Hi Tomasi,

Don't run your nudged elastic band with $k_s = 5.8$ eV/Å$^2$ at step size $\eta = 0.12$ Å$^2$/eV; take 2.2 instead. The plot shows why. It follows only the spring part of the update, for the two images between a fixed end point and a climbing image held still at the saddle. One image starts 0.05 Å out of place, and each dotted line marks zero offset.

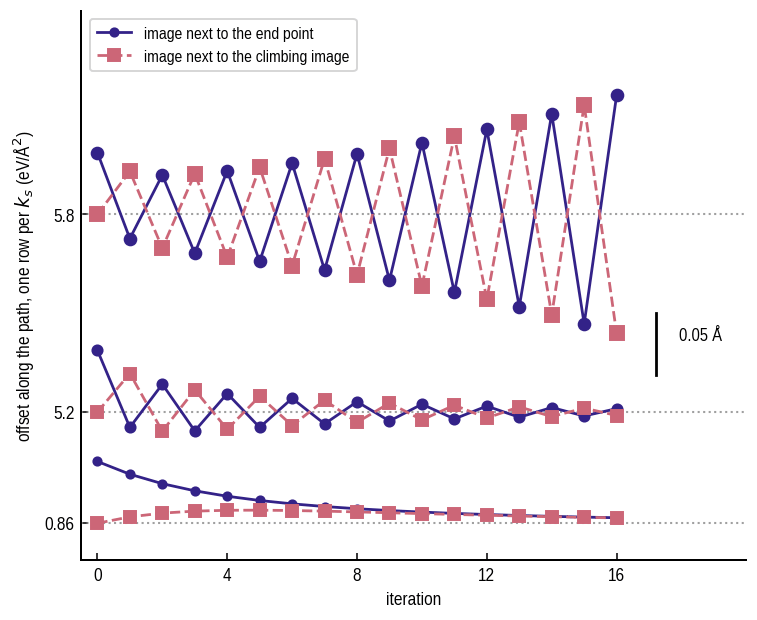

In the top row, measure how far the circle stands above its dotted line at iteration 8 and again at 16, using the scale bar. The eighth root of the ratio is the growth per iteration, and you should get about 1.09.

That number comes from the springs alone. From iteration 1 on, circle and square sit on opposite sides of the line. Suppose one is off by $+u$ and the other by $-u$. The outer spring pulls the first image back with $k_s u$. The spring between the two has changed length by $2u$, so it adds $2k_s u$. One update therefore turns $u$ into

$$u_{\text{new}} = (1 - 3\eta k_s)\,u .$$

For your value the bracket is $1 - 3(0.12)(5.8) = -1.09$: each correction overshoots and lands farther out than it started. The pattern dies away only if $3\eta k_s < 2$, so $k_s$ must stay below 5.6 eV/Å$^2$.

The height of the barrier doesn't enter this limit. For these images the method removes the surface's force along the path, leaving only the springs to set the spacing. A smoother surface wouldn't rescue the run, but a smaller $\eta$ would.

You lose nothing by going softer. In full runs for an adatom on our model surface, $k_s$ = 1.4, 2.2 and 3.4 all converged in 54 iterations, to the same saddle energy. 2.2 leaves you a good margin.

Best,
Ilse

Timing: the calculation behind this needed 0.13 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
